Dear colleague,

When a thin stack is bent, the strain at its free film face equals the distance of that face from the neutral plane, divided by the radius of that plane. The whole problem is therefore to find the neutral plane. For a film of thickness $d_f$ on a substrate of thickness $d_s$, the result derived below is
\begin{equation}
\varepsilon_{\rm top}=\frac{d_f+d_s}{2R}\,
\frac{1+2h+c h^2}{(1+h)(1+c h)},\qquad
h=\frac{d_f}{d_s},\quad c=\frac{Y_f}{Y_s}.
\label{eq:result}
\end{equation}
Here $R$ is the bending radius of the neutral plane, and $Y_f$ and $Y_s$ are the plane-strain moduli of film and substrate, defined in equation (\ref{eq:hooke}). Tensile strain is positive, and the film lies on the outside of the bend.

\paragraph{Premises.} The coordinate $z$ runs along the thickness. It is zero at the free face of the substrate, $d_s$ at the interface and $d_s+d_f$ at the free face of the film. The coordinate $x$ runs along the direction that becomes curved, and $y$ runs across the width. I assume the following.

\begin{enumerate}
\item The flat stack is free of stress, and each layer is homogeneous, isotropic and linearly elastic, with Young's modulus $E_i$ and Poisson ratio $\nu_i$, where $i=s,f$.
\item The layers are perfectly bonded, and the stack is bent into part of a circular cylinder whose axis is parallel to $y$.
\item A straight line that is normal to the faces of the flat stack stays straight and normal to the faces of the bent stack.
\item The sheet keeps its width, so $\varepsilon_y=0$, and the stress along the thickness is zero, $\sigma_z=0$.
\item The bending is produced by couples at the two ends. No net force acts on the ends, and no load acts on the faces.
\item Strains are small, and the result is kept to first order in them.
\end{enumerate}

\paragraph{Strain across the thickness.} Take a piece of the flat stack with length $L$ along $x$. After bending, its two end sections enclose an angle $\theta$, because premise 3 keeps them straight and normal to the faces. Let $a$ be the radius of the substrate's free face, which is the inner face of the bend. With the distances along the normal taken at their flat values, the material plane at height $z$ has radius $a+z$ and length $(a+z)\theta$. Its strain is
\begin{equation}
\varepsilon_x(z)=\frac{(a+z)\theta-L}{L}.
\label{eq:lengths}
\end{equation}
This is a linear function of $z$ with slope $\theta/L$, so it vanishes at one height, which I call $b$. The plane $z=b$ is the neutral plane. Setting equation (\ref{eq:lengths}) to zero at $z=b$ gives $(a+b)\theta=L$. The radius of the neutral plane is thus
\begin{equation}
R=a+b=\frac{L}{\theta}.
\label{eq:radius}
\end{equation}
Substituting $L=R\theta$ and $a=R-b$ into equation (\ref{eq:lengths}), I obtain
\begin{equation}
\varepsilon_x(z)=\frac{z-b}{R}.
\label{eq:strain}
\end{equation}
Planes outside the neutral plane are stretched, and planes inside it are compressed. Bonding makes the same linear function hold in both layers, with no jump at the interface.

Equation (\ref{eq:radius}) also tells you how to use a radius measured in the laboratory. If the inner face of the bent stack fits a cylinder of radius $a$, the radius that belongs in equation (\ref{eq:result}) is $a+b$.

\paragraph{Stress in each layer.} With $\sigma_z=0$, Hooke's law for an isotropic layer reads
\begin{equation}
\varepsilon_x=\frac{\sigma_x-\nu_i\sigma_y}{E_i},\qquad
\varepsilon_y=\frac{\sigma_y-\nu_i\sigma_x}{E_i}.
\end{equation}
The condition $\varepsilon_y=0$ gives $\sigma_y=\nu_i\sigma_x$. Inserting this in the first relation gives $\varepsilon_x=(1-\nu_i^2)\sigma_x/E_i$, and hence
\begin{equation}
\sigma_x=Y_i\,\varepsilon_x,\qquad Y_i=\frac{E_i}{1-\nu_i^2}.
\label{eq:hooke}
\end{equation}
This defines the moduli in the ratio $c$. If the two layers have the same Poisson ratio, the factors $1-\nu_i^2$ cancel, and $c$ equals the ratio of the Young's moduli.

Hooke's law also justifies the use of flat-state distances in equation (\ref{eq:lengths}). The strain along the thickness is
\begin{equation}
\varepsilon_z=-\frac{\nu_i(\sigma_x+\sigma_y)}{E_i}
=-\frac{\nu_i}{1-\nu_i}\,\varepsilon_x .
\end{equation}
It is of first order in the bending strain. The distance of a plane from the neutral plane therefore changes by a fraction of first order. Since $\varepsilon_x$ is that distance divided by $R$, the resulting change in $\varepsilon_x$ is of second order, and premise 6 drops it.

\paragraph{Position of the neutral plane.} Cut the bent stack at any section normal to $x$, and consider the part between this cut and one end. By premise 5, the end carries a couple but no net force, and the faces carry no load. Equilibrium of this part requires the net force on the cut to vanish. Per unit width,
\begin{equation}
\int_0^{d_s+d_f}\sigma_x\,dz
=\frac{Y_s}{R}\int_0^{d_s}(z-b)\,dz
+\frac{Y_f}{R}\int_{d_s}^{d_s+d_f}(z-b)\,dz=0 .
\label{eq:force}
\end{equation}
The first integral is $d_s^2/2-b d_s$. The second is
\begin{equation}
\frac{(d_s+d_f)^2-d_s^2}{2}-b d_f
=d_s d_f+\frac{d_f^2}{2}-b d_f .
\end{equation}
The common factor $1/R$ drops out of equation (\ref{eq:force}), so the position of the neutral plane does not depend on how strongly the stack is bent. Collecting the terms in $b$ on one side gives
\begin{equation}
b\,(Y_s d_s+Y_f d_f)
=\frac{Y_s d_s^2}{2}+Y_f d_f\left(d_s+\frac{d_f}{2}\right).
\label{eq:centroid}
\end{equation}
The heights $d_s/2$ and $d_s+d_f/2$ are those of the two layer mid-planes. Equation (\ref{eq:centroid}) therefore places the neutral plane at the mean of these heights, weighted by the stretching stiffnesses $Y_s d_s$ and $Y_f d_f$. Dividing by $Y_s d_s$ and inserting $d_f=h d_s$ and $Y_f=c Y_s$, I find
\begin{equation}
b=\frac{d_s}{2}\,\frac{1+2ch+ch^2}{1+ch}.
\label{eq:b}
\end{equation}

\paragraph{Strain at the film surface.} Let $t$ be the distance from the neutral plane to the free face of the film. Since the total thickness is $d_s(1+h)$,
\begin{equation}
t=d_s(1+h)-b
=\frac{d_s}{2}\,
\frac{2(1+h)(1+ch)-(1+2ch+ch^2)}{1+ch}.
\end{equation}
The product in the numerator expands to $2+2h+2ch+2ch^2$. Subtracting the bracket leaves $1+2h+ch^2$, so that
\begin{equation}
t=\frac{d_s}{2}\,\frac{1+2h+ch^2}{1+ch}.
\label{eq:t}
\end{equation}
Equation (\ref{eq:strain}), taken at the free face of the film, gives $\varepsilon_{\rm top}=t/R$. Writing $d_s=(d_f+d_s)/(1+h)$ in equation (\ref{eq:t}) turns this into equation (\ref{eq:result}), which completes the derivation.

If you bend the stack the other way, with the film on the inside, the sign of equation (\ref{eq:strain}) is reversed. The force balance is multiplied by $-1$ and gives the same $b$. The film surface is then compressed, with strain $-t/R$. The inner face is now the film surface, so a cylinder of radius $a$ fitted to it gives $R=a+t$.

\paragraph{What the stiffness ratio does.} Call the second fraction in equation (\ref{eq:result}) $S$. Its denominator is $1+h+ch+ch^2$, which exceeds its numerator by $(c-1)h$. Hence
\begin{equation}
S=1-\frac{(c-1)h}{(1+h)(1+ch)}.
\label{eq:S}
\end{equation}
For equal moduli, $S=1$, and the surface strain is half the total thickness divided by $R$. For a film stiffer than the substrate, $c>1$ and $S<1$. At given thicknesses and given $R$, the stiff film thus has a smaller surface strain than a film with the modulus of the substrate. The reason is visible in equation (\ref{eq:centroid}): a larger $Y_f$ gives more weight to the mid-plane of the film and moves the neutral plane towards it.

Two limits fix the ends of this shift. For $c\to\infty$ at fixed $h$, $S$ tends to $h/(1+h)$, and the surface strain tends to $d_f/(2R)$. The film then bends about its own mid-plane. For $c\to0$, $S$ tends to $(1+2h)/(1+h)$, and the strain tends to $(d_s+2d_f)/(2R)$. The stack then bends about the mid-plane of the substrate.

\paragraph{Best split of a fixed total thickness.} Suppose that $d_f+d_s$, $R$ and $c>1$ are fixed, and that you may choose $h$. Dividing the numerator and denominator of the last term in equation (\ref{eq:S}) by $h$ gives
\begin{equation}
S=1-\frac{c-1}{1+c+1/h+ch},\qquad
\frac1h+ch=\left(\frac{1}{\sqrt h}-\sqrt{ch}\right)^2+2\sqrt c .
\end{equation}
The square is smallest, namely zero, at $h=1/\sqrt c$. There the denominator is $(1+\sqrt c)^2$, and since $c-1=(\sqrt c-1)(\sqrt c+1)$,
\begin{equation}
S_{\min}=1-\frac{\sqrt c-1}{\sqrt c+1}=\frac{2}{1+\sqrt c}.
\end{equation}
The strain at the interface shows what is special about this split. Equation (\ref{eq:strain}) at $z=d_s$, with $b$ from equation (\ref{eq:b}), gives
\begin{equation}
\varepsilon_{\rm int}=\frac{d_s-b}{R}
=\frac{d_s}{2R}\,\frac{1-ch^2}{1+ch}.
\label{eq:int}
\end{equation}
It vanishes at $h=1/\sqrt c$. The best split therefore places the neutral plane at the interface. For smaller $h$ the neutral plane lies in the substrate, and the whole film is under tension.

\paragraph{Changing the film on a given substrate.} If instead $d_s$, $R$ and $c$ are fixed, the surface strain varies with film thickness as $t$ does in equation (\ref{eq:t}). Differentiation gives
\begin{equation}
\frac{dt}{dh}=\frac{d_s}{2}\,
\frac{(1+ch)^2+1-c}{(1+ch)^2}.
\label{eq:slope}
\end{equation}
For $c\le2$ and $h>0$, the numerator is positive, because $(1+ch)^2>1$ and $1-c\ge-1$. A thicker film then has a larger surface strain. For $c>2$, the numerator is negative until $1+ch=\sqrt{c-1}$ and positive beyond. The surface strain then has its minimum at
\begin{equation}
h_*=\frac{\sqrt{c-1}-1}{c},\qquad
\varepsilon_{\rm top}(h_*)=\frac{d_s}{R}\,\frac{\sqrt{c-1}}{c}.
\label{eq:hstar}
\end{equation}
Below $h_*$, added film moves the free face outwards by less than it moves the neutral plane, so the distance between them shrinks.

\paragraph{Numerical illustration.} Consider a model of an a-Si:H transistor stack on polyimide. The substrate is 25 $\mu$m thick. The transistor stack is represented by one homogeneous film of thickness 1 $\mu$m. I assume plane-strain moduli of 200 GPa for the film and 5 GPa for the substrate, so the strains below belong to this model. End couples bend the stack, with the film outside, until its inner face fits a cylinder of radius 2 mm.

The two ratios are $h=0.040$ and $c=40$. Equation (\ref{eq:b}) places the neutral plane at $b=20.5$ $\mu$m above the inner face, which is inside the substrate. The free face of the film lies $t=5.50$ $\mu$m further out. The neutral-plane radius is $R=a+b=2.0205$ mm, and equation (\ref{eq:result}) gives
\begin{equation}
\varepsilon_{\rm top}
=\frac{26\ \mu{\rm m}}{2\times 2.0205\ {\rm mm}}
\times 0.423
=0.272\,\% .
\end{equation}
At the interface, equation (\ref{eq:int}) gives 0.223\,\%, so the whole film is under tension. A film of the same thickness with the modulus of the substrate would have a surface strain of 0.643\,\% at the same $R$. The stiffness contrast multiplies the surface strain by $S=0.423$.

The film is thinner than the value $h_*d_s=3.28$ $\mu$m from equation (\ref{eq:hstar}). On this substrate and at this $R$, thickening the film up to that value would therefore lower its surface strain, to 0.193\,\% at the minimum.

The surface strain of the stiff film first falls steeply with film thickness, then passes through a shallow minimum and rises slowly, whereas that of a film with the modulus of the substrate rises from the start. Both are plotted for the 25 $\mu$m substrate with $R$ held at 2.0205 mm, and the stiff film has $c=40$. The vertical lines mark the film thickness of the example and the value $h_*d_s$.

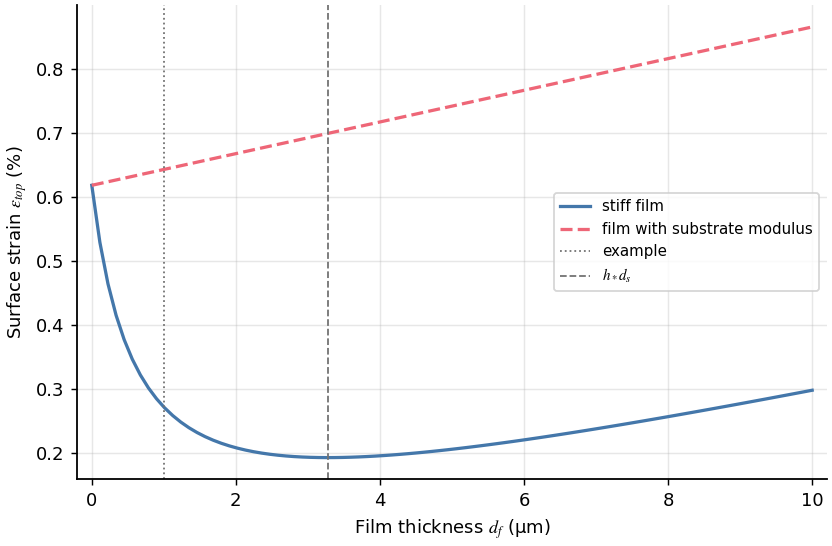

